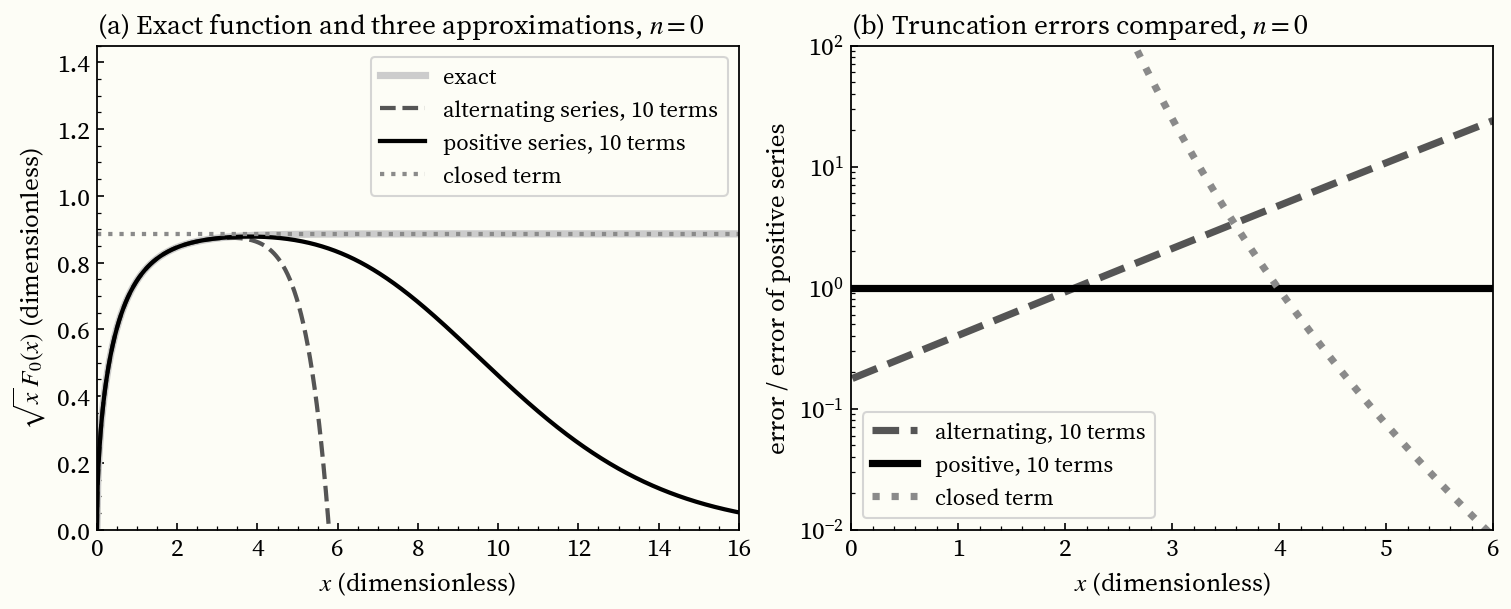

**Need.** A program evaluates the electrostatic potential of a Gaussian charge cloud $\propto e^{-pr^2}$ at distance $C$ from its centre. This requires

$$F_0(x)=\int_0^1 e^{-xt^2}\,dt=\frac12\sqrt{\frac{\pi}{x}}\;\mathrm{erf}(\sqrt x),\qquad x=pC^2 .$$

The relative error must stay below 0.6 % for every $x>0$, with at most ten series terms per call and one switch between methods.

**Options.**

- Alternating series: $\sum_k (-x)^k/[k!\,(2k+1)]$, which needs no exponential.
- Positive series: $e^{-x}\sum_k (2x)^k/[1\cdot3\cdots(2k+1)]$.
- Closed term: $\frac12\sqrt{\pi/x}$, the point-charge limit, with no sum at all.

**Where each wins.** In panel (b) the lowest line marks the smallest error. Going from left to right, the lead changes twice, so each option has its own interval. Near $x=0$ the dashed line starts at about 0.18: there the alternating series is between five and six times more accurate than the positive one.

**From ratios to errors.** Panel (b) gives only ratios, but one of the three errors is known exactly. The closed term is too large by the relative amount

$$\varepsilon(x)=\frac{\mathrm{erfc}(\sqrt x)}{\mathrm{erf}(\sqrt x)},\qquad \mathrm{erfc}=1-\mathrm{erf}.$$

It falls with $x$, while the truncation errors of both series grow. The worst error of a pair is therefore smallest if the switch sits where its two error lines cross.

*Alternating + closed.* Read $x$ where the dashed and dotted lines meet and insert it in $\varepsilon$. The result lies between 0.7 and 0.8 %, so this pair fails, wherever the switch is put.

*Positive + closed.* The dotted line meets the black one at $x\approx4$, where $\varepsilon=0.00468/0.99532=0.47\,\%$. The positive series has nearly the same error there, 0.49 %.

**Choice.** Use the positive series for $x<4$ and the closed term from $x=4$ on. The worst error is 0.49 %, which leaves a margin of 0.11 percentage points, nearly a fifth of the allowance.

Adding the alternating series as a third method below $x\approx2$ would leave this margin unchanged, because the worst error sits at the other crossing. It would improve the accuracy close to the cloud's centre and save the exponential there, but it needs a second switch, which the specification rules out.

**A consequence at the switch.** Panel (a) shows the signs that panel (b) hides: the black curve leaves the exact one downwards, while the dotted line approaches it from above. At $x=4$ the two errors therefore add up to an upward jump of about 1 % in the computed potential. The specification on values is met, but a force obtained by finite differences across the switch would contain a false spike. If forces are needed, allow more than ten terms and move the switch to larger $x$, where both errors can be made smaller.